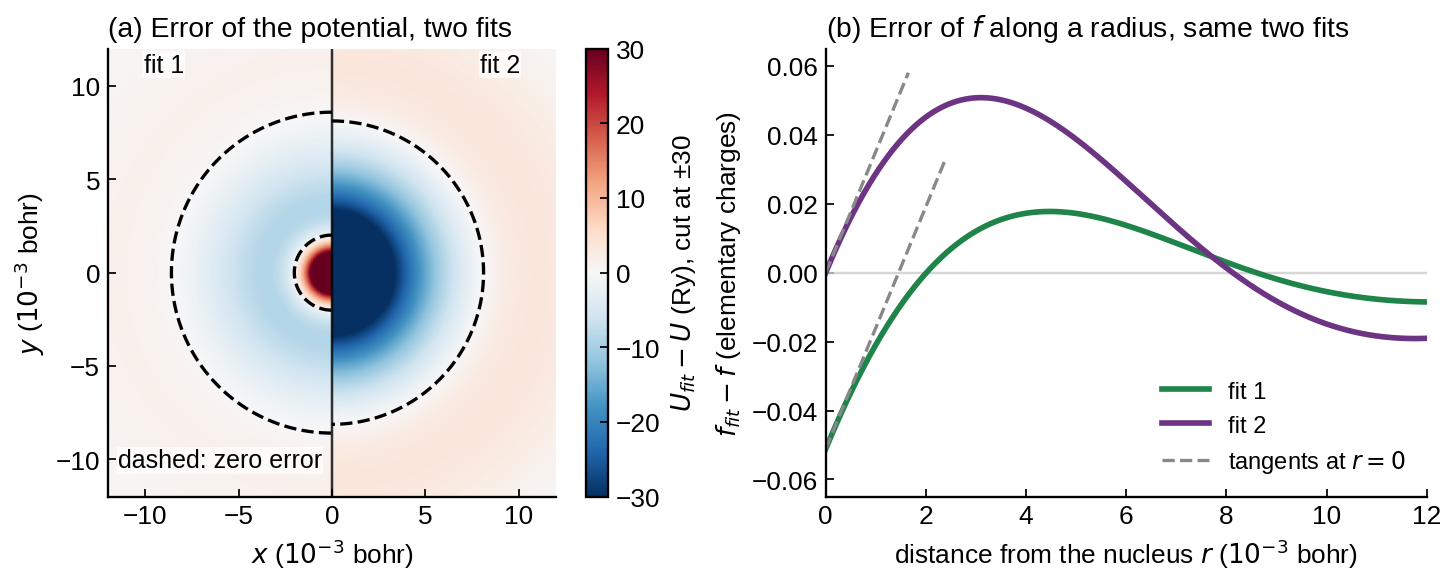

**Examiner:** This is sodium's ten-electron core, from a nonrelativistic Hartree–Fock calculation with a point nucleus. The potential $U=-2f/r$, in rydbergs with $r$ in bohr, combines the repulsion by the core electrons with the attraction of ten nuclear charges. Both fits replace $f$ by a sum of Gaussians centred on the nucleus. How good is the potential of fit 2 at the nucleus itself?

**Student:** Exact. The purple curve starts at zero.

**Examiner:** Find the same place in panel (a), right half.

**Student:** It has the darkest colour on the scale, so I was wrong. The potential error is the purple curve times $-2/r$. Curve and radius vanish together, and what remains is minus twice the initial slope.

**Examiner:** Then get me that slope.

**Student:** Rise over run along the upper dashed line gives about 35 per bohr. The error at the centre is therefore about $-70$ Ry, far beyond where the colours are cut.

**Examiner:** Does the slope belong to the fit or to the core?

**Student:** To the core. Compare the directions of the two dashed lines: changing the fit has moved the starting point and nothing else. Every Gaussian is flat at $r=0$, so the initial slope of the error comes from $-f$ alone.

**Examiner:** What does it tell you about the electrons?

**Student:** Call it $\sigma$. Near the nucleus $f\approx10-\sigma r$, so $U\approx-20/r+2\sigma$. The constant is the core's repulsion at the nucleus. An electron at distance $s$ contributes $2/s$ to it, so $\sigma$ is the average of $1/s$, summed over all ten electrons. That makes about 3.5 per bohr for each, on average.

**Examiner:** And which part of that repulsion does fit 2 reproduce at $r=0$?

**Student:** None. Its Gaussians sum to ten and start flat, which leaves only $-20/r$. The error at the centre is the entire core repulsion there, with its sign reversed.